# Full-bridge output of a piezoresistive silicon pressure sensor

**Result.** A clamped circular diaphragm of radius $a$ and thickness $h$ lies in a (100) plane. Four small p-type resistors sit at its edge, at the points where the radius runs along $\langle110\rangle$. Two carry current radially, two tangentially. With bridge supply $V_s$ and pressure $p$,

$$\frac{V_{out}}{V_s}=\frac38\,\pi_{44}(T)\,(1-\nu)\,p\left(\frac ah\right)^2 .$$

The derivation has four parts: edge stress, resistance change, bridge, and temperature dependence of $\pi_{44}$.

## 1. Premises and conventions

**Plate**

- Linear elastic, isotropic, uniform thickness; Young's modulus $E$, Poisson ratio $\nu$.
- Kirchhoff kinematics: normals to the midplane stay straight and normal. Slopes are small and midplane stretching is dropped.
- Plane stress: $\sigma_{zz}$ is set to zero beside the in-plane stresses.
- Rigid clamp at $r=a$: $w(a)=0$, $w'(a)=0$. A prime means $d/dr$.
- No stress at $p=0$ at the operating temperature.

**Signs**

- The midplane is $z=0$. Pressure $p>0$ is the excess pressure on the face $z=-h/2$ and pushes towards $+z$. Deflection $w$ is positive towards $+z$.
- The resistors lie in the face $z=-h/2$.
- Tensile stress is positive.

**Resistors**

- Thin compared with $h$ and small compared with $a$, so each one sees the surface stress at one point.
- Equal resistances $R_0(T)$ at $p=0$, all at the same temperature $T$.
- Resistance follows resistivity; changes of the resistor's dimensions are dropped.
- Resistivity change is linear in stress, with the form of a cubic crystal of class $m\bar3m$.
- $\pi_{11}+\pi_{12}=0$. Section 4 shows that this is equivalent to $\pi_l=-\pi_t=\pi_{44}/2$.

Isotropy is thus a premise for the elastic response alone. The piezoresistive response keeps its cubic form.

## 2. Deflection of the plate

**Strains.** A normal turns through the slope $w'$, so a point at height $z$ moves radially by $u_r=-zw'$. Hence

$$\varepsilon_r=\frac{du_r}{dr}=-zw'',\qquad \varepsilon_\theta=\frac{u_r}{r}=-z\frac{w'}{r}.$$

**Stresses.** Hooke's law in plane stress gives

$$\sigma_r=-\frac{Ez}{1-\nu^2}\left(w''+\nu\frac{w'}r\right),\qquad
\sigma_\theta=-\frac{Ez}{1-\nu^2}\left(\frac{w'}r+\nu w''\right).$$

**Moments.** Define $M_r=\int\sigma_r z\,dz$ and $M_\theta=\int\sigma_\theta z\,dz$ over $-h/2<z<h/2$. Since $\int z^2dz=h^3/12$,

$$M_r=-D\left(w''+\nu\frac{w'}r\right),\quad M_\theta=-D\left(\frac{w'}r+\nu w''\right),\quad D=\frac{Eh^3}{12(1-\nu^2)}.$$

**Vertical balance.** Let $Q=\int\sigma_{rz}\,dz$ be the shear force per unit length. Cut out a disc of radius $r$. The pressure exerts $\pi r^2p$ on it and the rim exerts $2\pi rQ$. Their sum is zero:

$$Q=-\frac{pr}2 .$$

**Moment balance.** Local radial equilibrium under axial symmetry reads

$$\frac{\partial\sigma_r}{\partial r}+\frac{\partial\sigma_{rz}}{\partial z}+\frac{\sigma_r-\sigma_\theta}{r}=0 .$$

Multiply by $z$ and integrate over the thickness. The middle term is integrated by parts. Its boundary part vanishes because the faces carry no shear traction, and $-Q$ remains. Therefore

$$M_r'+\frac{M_r-M_\theta}{r}=Q=-\frac{pr}{2}.$$

**Equation for $w$.** Insert the moments. The derivative contributes

$$M_r'=-D\left(w'''+\nu\frac{w''}r-\nu\frac{w'}{r^2}\right),$$

and the difference contributes

$$\frac{M_r-M_\theta}{r}=-D(1-\nu)\left(\frac{w''}r-\frac{w'}{r^2}\right).$$

The terms with $\nu$ cancel in the sum:

$$w'''+\frac{w''}r-\frac{w'}{r^2}=\frac{pr}{2D}
\quad\Longleftrightarrow\quad
\frac{d}{dr}\left[\frac1r\frac{d}{dr}(rw')\right]=\frac{pr}{2D}.$$

**Integration.** The first integration gives

$$\frac1r(rw')'=\frac{pr^2}{4D}+C_1 .$$

Multiply by $r$, integrate again and divide by $r$:

$$w'=\frac{pr^3}{16D}+\frac{C_1r}{2}+\frac{C_2}{r}.$$

A finite slope at the centre requires $C_2=0$. The clamp condition $w'(a)=0$ gives $C_1=-pa^2/(8D)$. So

$$w'=-\frac{p\,r(a^2-r^2)}{16D}.$$

A last integration with $w(a)=0$ gives

$$w=\frac{p(a^2-r^2)^2}{64D},\qquad w_0=w(0)=\frac{pa^4}{64D}.$$

## 3. Stress at the resistors

Differentiate the slope:

$$w''=-\frac{p(a^2-3r^2)}{16D}.$$

At the edge $w'(a)=0$ and $w''(a)=pa^2/(8D)$. On the resistor face, $z=-h/2$:

$$\sigma_r(a)=\frac{Eh}{2(1-\nu^2)}\cdot\frac{pa^2}{8D}
=\frac{Eh}{2(1-\nu^2)}\cdot\frac{pa^2}{8}\cdot\frac{12(1-\nu^2)}{Eh^3}.$$

The modulus and the factor $1-\nu^2$ cancel:

$$\sigma_r(a)=\frac34\,p\left(\frac ah\right)^2,\qquad \sigma_\theta(a)=\nu\,\sigma_r(a).$$

The tangential strain is zero at the clamp, but the tangential stress is not. It is the Poisson reaction to the suppressed lateral contraction, and it produces the factor $1-\nu$ below.

**Stress difference at any radius.** On the same face,

$$\sigma_r-\sigma_\theta=\frac{Eh}{2(1-\nu^2)}(1-\nu)\left(w''-\frac{w'}r\right).$$

From the expressions for $w'$ and $w''$,

$$w''-\frac{w'}r=\frac{p}{16D}\left[-(a^2-3r^2)+(a^2-r^2)\right]=\frac{pr^2}{8D},$$

and hence

$$\sigma_r-\sigma_\theta=\frac34(1-\nu)\,p\,\frac{r^2}{h^2}. \tag{A}$$

The difference grows from zero at the centre to its largest value at the edge.

Stress on the resistor face, in units of $p(a/h)^2$, is plotted against $r/a$ for an assumed Poisson ratio $\nu=$ 0.2. Both components are equal and compressive at the centre and tensile at the edge, but $\sigma_r$ changes sign at a smaller radius than $\sigma_\theta$. Their difference is steepest at the edge, where it is also largest.

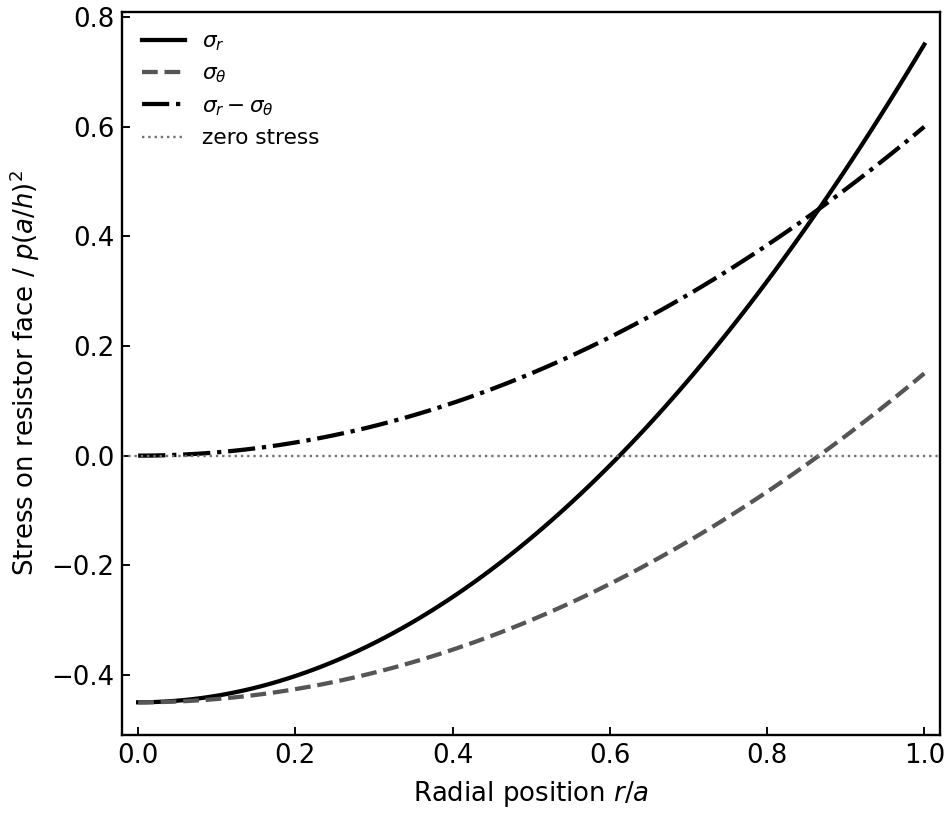

## 4. Resistance change

**Tensor law.** Let axes 1, 2, 3 be the cube axes, with 3 normal to the diaphragm. The convention for the shear coefficient is $\Delta\rho_{12}/\rho=\pi_{44}\sigma_{12}$, with the tensor component $\sigma_{12}$ and no factor of 2. For in-plane stress,

$$\frac{\Delta\rho_{11}}\rho=\pi_{11}\sigma_{11}+\pi_{12}\sigma_{22},\qquad
\frac{\Delta\rho_{22}}\rho=\pi_{11}\sigma_{22}+\pi_{12}\sigma_{11}.$$

**Stress in cube axes.** Take the edge point in direction $[110]$. Its unit vectors are

$$\mathbf e_r=\frac{(1,1,0)}{\sqrt2},\qquad \mathbf e_\theta=\frac{(-1,1,0)}{\sqrt2}.$$

Axial symmetry gives $\sigma_{r\theta}=0$. The stress tensor is then $\sigma_r\mathbf e_r\mathbf e_r^T+\sigma_\theta\mathbf e_\theta\mathbf e_\theta^T$, with components

$$\sigma_{11}=\sigma_{22}=\frac{\sigma_r+\sigma_\theta}{2},\qquad \sigma_{12}=\frac{\sigma_r-\sigma_\theta}{2}.$$

**Resistivity in cube axes.** Insert these components:

$$\frac{\Delta\rho_{11}}\rho=\frac{\Delta\rho_{22}}\rho=\frac{\pi_{11}+\pi_{12}}2(\sigma_r+\sigma_\theta),\qquad
\frac{\Delta\rho_{12}}\rho=\frac{\pi_{44}}2(\sigma_r-\sigma_\theta).$$

**Projection on the current.** For current along a unit vector $\mathbf n$, the field component along the current is fixed by $\mathbf n^T\rho\,\mathbf n$. For $\mathbf e_r$ this is $\tfrac12(\rho_{11}+\rho_{22})+\rho_{12}$. For $\mathbf e_\theta$ the last sign is reversed. So

$$\left(\frac{\Delta R}{R}\right)_{rad}=\epsilon+\delta,\qquad \left(\frac{\Delta R}{R}\right)_{tan}=\epsilon-\delta,$$

$$\epsilon=\frac{\pi_{11}+\pi_{12}}2(\sigma_r+\sigma_\theta),\qquad \delta=\frac{\pi_{44}}2(\sigma_r-\sigma_\theta).$$

The mixed component $\mathbf e_r^T\rho\,\mathbf e_\theta=\tfrac12(\rho_{22}-\rho_{11})$ is zero, so no transverse field arises.

**Longitudinal and transverse coefficients.** In the radial resistor $\sigma_r$ acts along the current and $\sigma_\theta$ across it. Reading off their factors,

$$\pi_l=\frac{\pi_{11}+\pi_{12}+\pi_{44}}2,\qquad \pi_t=\frac{\pi_{11}+\pi_{12}-\pi_{44}}2 .$$

With $\pi_{11}+\pi_{12}=0$ these become $\pi_l=-\pi_t=\pi_{44}/2$, and $\epsilon=0$. Conversely, $\pi_l=-\pi_t$ implies $\pi_{11}+\pi_{12}=0$.

**Other edge points.** The points in directions $[\bar110]$, $[\bar1\bar10]$ and $[1\bar10]$ follow from the first by quarter turns about axis 3. These turns leave the cubic tensor and the axisymmetric stress field unchanged. The same $\epsilon$ and $\delta$ hold at all four points.

**Value at the edge.** With (A) at $r=a$,

$$\delta=\frac38\,\pi_{44}(1-\nu)\,p\left(\frac ah\right)^2. \tag{B}$$

## 5. The bridge

**Wiring.** The supply $V_s$ feeds two voltage dividers.

| Divider | From supply to midpoint | From midpoint to ground |
|---|---|---|
| A | tangential | radial |
| B | radial | tangential |

The output is $V_{out}=V_A-V_B$, and the readout draws no current.

**Divider voltages.** Each branch has total resistance $2R_0(1+\epsilon)$, because $+\delta$ and $-\delta$ cancel in the sum. Thus

$$\frac{V_A}{V_s}=\frac{1+\epsilon+\delta}{2(1+\epsilon)},\qquad
\frac{V_B}{V_s}=\frac{1+\epsilon-\delta}{2(1+\epsilon)},$$

$$\frac{V_{out}}{V_s}=\frac{\delta}{1+\epsilon}.$$

The common resistance $R_0(T)$ has dropped out. Its temperature dependence therefore does not enter the output at fixed $V_s$. For $\epsilon=0$ the output ratio equals $\delta$, without an expansion in $\delta$. Equation (B) then gives the stated result:

$$\boxed{\frac{V_{out}}{V_s}=\frac38\,\pi_{44}(T)(1-\nu)\,p\left(\frac ah\right)^2}$$

**Sign.** For $\pi_{44}>0$ and pressure on the resistor face, the radial resistors increase and $V_{out}>0$. Excess pressure on the opposite face replaces $p$ by $-p$ and reverses the output.

## 6. Temperature dependence of $\pi_{44}$

A two-group model for lightly doped resistors supplies $\pi_{44}(T)$.

**Premises of the model**

- Boltzmann statistics and a fixed total hole density $P$.
- Two groups of holes, equally populated at zero stress.
- A shear stress $\tau=\sigma_{12}$ shifts their hole energies by $+\beta\tau/2$ and $-\beta\tau/2$. The coefficient $\beta>0$ does not depend on $T$.
- Mobilities along $[110]$ are $\mu_1>\mu_2$. They do not depend on stress, and their ratio does not depend on $T$.

**Populations.** The Boltzmann factors and the fixed sum give

$$P_{1,2}=P\,\frac{e^{\mp x}}{e^{x}+e^{-x}},\qquad x=\frac{\beta\tau}{2k_BT}.$$

**Conductivity.** With elementary charge $q$,

$$q(P_1\mu_1+P_2\mu_2)=\frac{qP(\mu_1+\mu_2)}2\left[1-m\tanh x\right],\qquad m=\frac{\mu_1-\mu_2}{\mu_1+\mu_2}.$$

The resistivity along $[110]$ is the reciprocal, so

$$\frac{\rho(\tau)}{\rho(0)}=\frac1{1-m\tanh x}.$$

**Slope at zero stress.** Pure shear in the cube axes means $\sigma_r=-\sigma_\theta=\tau$. Section 4 then gives a relative change $\pi_{44}\tau$ along $[110]$. Since $\tanh x=x$ to first order,

$$\pi_{44}=\frac{m\beta}{2k_BT}.$$

Both $m$ and $\beta$ are independent of $T$, hence

$$\pi_{44}(T)=\pi_{44}(T_0)\,\frac{T_0}{T}. \tag{C}$$

The energy shift per unit stress is unchanged, but it is measured against a larger $k_BT$. The redistribution of holes weakens accordingly.

**Temperature coefficient.** At fixed $V_s$, $p$, $\nu$ and dimensions,

$$\frac1{V_{out}}\frac{dV_{out}}{dT}=-\frac1T .$$

## 7. Position and length of the resistors

**Inset.** Place all four small resistors at radius $r=a-d$ instead of $a$. By (A), $\delta$ is multiplied by

$$\left(1-\frac da\right)^2 .$$

**Finite radial length.** Let each radial resistor extend from $a-L$ to $a$, with uniform cross-section. Its elements are in series, so its relative change is the average of the local change. The average of $r^2/a^2$ is

$$\frac1L\int_{a-L}^{a}\frac{r^2}{a^2}\,dr=1-\frac La+\frac{L^2}{3a^2}.$$

The radial change becomes $\delta_r=\delta\,[1-L/a+L^2/(3a^2)]$. Small tangential resistors at the edge keep $-\delta$. The divider formula then gives

$$\frac{V_{out}}{V_s}=\frac{(1+\delta_r)-(1-\delta)}{2+\delta_r-\delta}=\frac{\delta_r+\delta}{2+\delta_r-\delta}.$$

For $L\to0$, $\delta_r\to\delta$ and the boxed result returns.

## 8. A check on midplane stretching

The plate solution dropped the stretching of the midplane. Its size can be estimated from the solution itself.

A diameter has fixed ends, and its centre does not move sideways. The mean radial displacement gradient along a radius is therefore zero. To second order in the slope, the mean midplane strain along a radius is

$$\bar\varepsilon=\frac1a\int_0^a\frac{w'^2}{2}\,dr .$$

With $w'=-4w_0r(a^2-r^2)/a^4$ and $s=r/a$,

$$\bar\varepsilon=\frac{8w_0^2}{a^2}\int_0^1s^2(1-s^2)^2ds=\frac{8w_0^2}{a^2}\left(\frac13-\frac25+\frac17\right)=\frac{64}{105}\frac{w_0^2}{a^2}.$$

The bending strain at the edge is $\tfrac h2w''(a)=4hw_0/a^2$, because $w''(a)=8w_0/a^2$. The ratio is

$$\frac{\bar\varepsilon}{\varepsilon_{bend}}=\frac{16}{105}\,\frac{w_0}{h}. \tag{D}$$

## 9. Numerical illustration: lightly doped resistors at 400 K

**Given.** Radius $a=$ 500 µm, thickness $h=$ 20 µm, pressure $p=$ 100 kPa, supply $V_s=$ 5 V, reference temperature $T_0=$ 300 K.

**Assumed model parameters.** $\pi_{44}(T_0)=$ 1.4 GPa⁻¹, $\nu=$ 0.2, $E=$ 160 GPa. The same $\nu$ and $E$ are assumed at both temperatures. The results below belong to this model diaphragm.

**Step 1: coefficient.** By (C),

$$\pi_{44}(T)=\pi_{44}(T_0)\frac{T_0}{T}= 1.05\ \text{GPa}^{-1}.$$

**Step 2: stress.** The edge stresses are $\sigma_r=$ 46.9 MPa and $\sigma_\theta=\nu\sigma_r=$ 9.38 MPa, both tensile.

**Step 3: resistance change.** Half of $\pi_{44}(T)$ times the stress difference gives $\delta=$ 1.97 %. Radial resistors rise by this fraction and tangential ones fall by it.

**Step 4: output.** Multiplication by $V_s$ gives $V_{out}=$ 98.4 mV.

| Quantity | At 300 K | At 400 K |
|---|---|---|
| $\pi_{44}$ (GPa⁻¹) | 1.4 | 1.05 |
| $V_{out}/V_s$ (mV/V) | 26.2 | 19.7 |
| $V_{out}$ (mV) | 131 | 98.4 |

**Step 5: small-deflection check.** The centre deflection is $w_0=$ 0.879 µm. By (D), the mean stretching strain is 0.670 % of the edge bending strain, which is below one percent.

**Step 6: effect of an inset.** If all four resistors sit $d=$ 10 µm inside the edge, the output falls by 3.96 %, to 94.5 mV.

The full-bridge output of the model sensor at 400 K, with its resistors at the edge, is **98.4 mV** at 100 kPa and 5 V supply.